# One pairing energy for every dimer: what the assumption does to the reaction order

Take hydrogen on a Ge-rich SiGe(100) surface, modelled as independent dimers with two equivalent sites each. A dimer holds zero, one or two H atoms, with fractions $n_0+n_1+n_2=1$. The coverage per site is $\theta=n_2+n_1/2$.

**Convention.** The pairing energy $e$ is positive when one doubly occupied dimer plus one empty dimer lies lower by $e$ than two singly occupied dimers.

**Premises.** Hydrogen equilibrates among the dimers faster than it desorbs. A single H atom binds equally strongly at every site. H$_2$ leaves from doubly occupied dimers, with one rate constant $k$, so the rate per dimer is $k n_2$. The reaction order is $m=d\ln(kn_2)/d\ln\theta$ at fixed temperature.

The assumption under study is that **all dimers share one value of $e$**.

## Step 1: the result with one energy

Let $z$ be the Boltzmann weight of one H atom at one site, chemical potential included, and let $q=e^{e/k_BT}$. The three occupations have weights $1$, $2z$ and $qz^2$.

> **Predict:** which combination of the fractions is free of $z$?

Squaring the single occupation cancels $z$ and the normalisation:

$$\frac{n_1^2}{n_0n_2}=\frac{4}{q}=4e^{-e/k_BT}.$$

Insert $n_1=2(\theta-n_2)$ and $n_0=1-2\theta+n_2$. The root of the resulting quadratic that lies between 0 and $\theta$ is

$$n_2=\theta\,\frac{S-1+2\theta}{S+1},\qquad S=\sqrt{1+4(q-1)\theta(1-\theta)}.$$

The same solution gives $n_1=4\theta(1-\theta)/(S+1)$, which implies $1+(q-1)n_1=S$. Differentiation gives $dn_2/d\theta=(S-1+2\theta)/S$, and therefore

$$m=1+\frac1S .$$

Without pairing, $q=1$ and $S=1$, so the order is 2. At a fixed coverage between 0 and 1, strong pairing sends $S\to\infty$ and the order to 1. At fixed $q$, the limit $\theta\to0$ restores order 2.

## Step 2: where the assumption enters

Suppose the dimers have different pairing energies. The law of Step 1 then holds inside each class of equal $e$. The surface fractions $N_0,N_1,N_2$ are averages over the classes, and a quotient of averages is not the average of quotients. A single $e$ is what allows the class law to be read as a surface law.

> **Predict:** the mean energy is kept and a spread is added. Does the surface look more strongly or more weakly paired?

## Step 3: the first correction

Write $u=e/k_BT$, with mean $\bar u$ and variance $v$. From here on, $q=e^{\bar u}$, and $n_0,n_1,n_2,S$ and $m$ are the one-energy values at this $q$. At given $z$, a dimer is doubly occupied with probability

$$p(u)=\frac{z^2e^u}{1+2z+z^2e^u},\qquad p''=p(1-p)(1-2p).$$

Expand about $\bar u$. The linear term averages to zero. Dropping third and higher moments leaves

$$N_2=p+\frac v2\,p(1-p)(1-2p),$$

with $p$ taken at $\bar u$.

The ratio of single to empty dimers is $2z$ in every class, so $N_1/N_0=2z$ also holds for the surface. Hence

$$\frac{N_1^2}{N_0N_2}=\frac{4z^2}{1+2z}\,\frac{1-N_2}{N_2}.$$

A small change $\delta N_2$ at fixed $z$ changes the logarithm of this quotient by $-\delta N_2/[p(1-p)]$. To first order in $v$, $p$ may be replaced by $n_2$ at the same coverage:

$$\boxed{\frac{N_1^2}{N_0N_2}=4e^{-\bar u}\left[1-\frac v2(1-2n_2)\right]}$$

The law keeps its form with an effective pairing energy. If $s^2$ is the variance of $e$, so that $v=s^2/(k_BT)^2$, then

$$e_{\rm eff}=\bar e+\frac{s^2}{2k_BT}(1-2n_2).$$

This answers the prediction: the surface looks more strongly paired while $n_2<1/2$ and more weakly paired beyond. For $q\ge1$, $n_2$ rises with $\theta$, and the change of sign lies at

$$\theta^*=\frac12+\frac{\sqrt{1+q}-1}{2q}.$$

## Step 4: from the quotient to the rate

> **Predict:** at fixed coverage, does a change in $\ln q$ pass fully into $\ln n_2$?

At fixed $\theta$, $dn_1=-2\,dn_2$ and $dn_0=dn_2$. Differentiating the logarithm of the one-energy law gives

$$d\ln q=\left(\frac4{n_1}+\frac1{n_0}+\frac1{n_2}\right)dn_2 .$$

Multiply the bracket by $n_0n_2$ and use $4n_0n_2=qn_1^2$. The product is $qn_1+n_2+n_0=1+(q-1)n_1=S$. Thus $\partial n_2/\partial\ln q=n_0n_2/S$: the response of $\ln n_2$ is reduced by the factor $n_0/S$. The relative change of the rate is

$$c=\frac{N_2}{n_2}-1=\frac v2\,(1-2n_2)\,\frac{n_0}{S},$$

and the order changes by

$$\delta m=\theta\,\frac{dc}{d\theta}.$$

For $q\ge1$ we have $S\ge1$, while $n_0$ and $|1-2n_2|$ do not exceed 1. The first correction to the rate therefore obeys $|c|\le v/2$, and it approaches $v/2$ as $\theta\to0$.

## Step 5: size on the SiGe surface

Let the surface have a Ge fraction $x=$ 0.8 at 600 K, with Si and Ge placed at random. The model uses an assumed mean pairing energy of 0.2 eV and an assumed increase of 0.04 eV for each Si atom in the dimer. The number of Si atoms per dimer is binomial, so

$$s^2=2x(1-x)\Delta^2,$$

where $\Delta$ is the increase per Si atom. This gives $s=$ 22.6 meV and $v=$ 0.192.

> **Predict:** will the rate correction be larger at low or at high coverage?

The table compares the first correction with the sum over the three dimer classes (Ge–Ge, Si–Ge and Si–Si), in which $z$ is solved for at each coverage and no moment is dropped.

| $\theta$ | One-energy order $m$ | Rate change, first correction (%) | Rate change, three-class sum (%) |
|---|---|---|---|
| 0.1 | 1.24 | 1.70 | 1.84 |
| 0.3 | 1.16 | 0.498 | 0.459 |
| 0.8 | 1.18 | −0.131 | −0.132 |

Among these coverages the lowest has the largest correction. The sign changes at $\theta^*=$ 0.563. In all three rows the first correction differs from the three-class sum by less than a quarter of its own size. Its bound $v/2$ is 9.58 percent.

The first correction to the rate is compared with the three-class sum as the coverage varies, with $x=$ 0.8, a temperature of 600 K, a mean pairing energy of 0.2 eV and $\Delta=$ 0.04 eV held fixed. Both curves are highest at the low-coverage end, where the three-class sum lies above the first correction, and both are negative at high coverage.

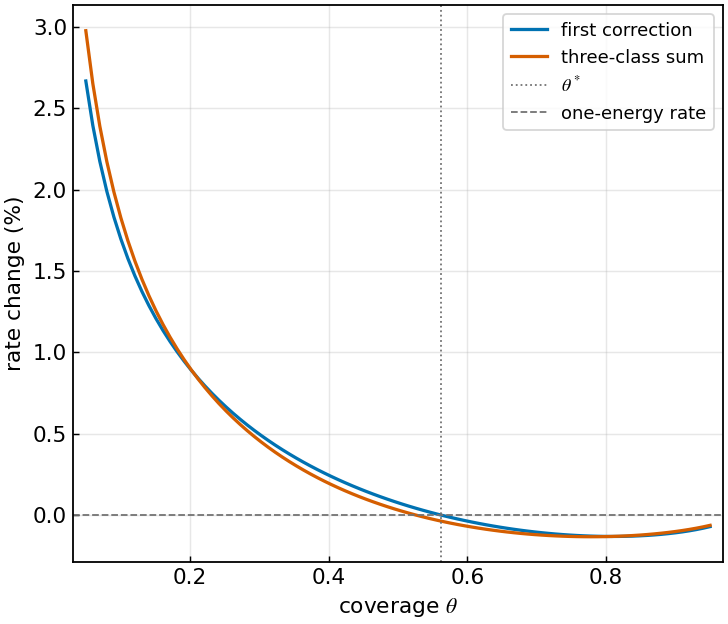

At $\theta=$ 0.1 the effective pairing energy exceeds the mean by 4.30 meV. The reaction order moves from 1.237 to 1.224 by the first correction, and to 1.222 by the three-class sum. The spread thus moves the order towards 1 at this coverage.

These sizes belong to the model with its assumed energies. For another spread at the same mean energy, temperature and coverage, the first corrections to rate and order scale as $s^2$: doubling the spread multiplies them by four.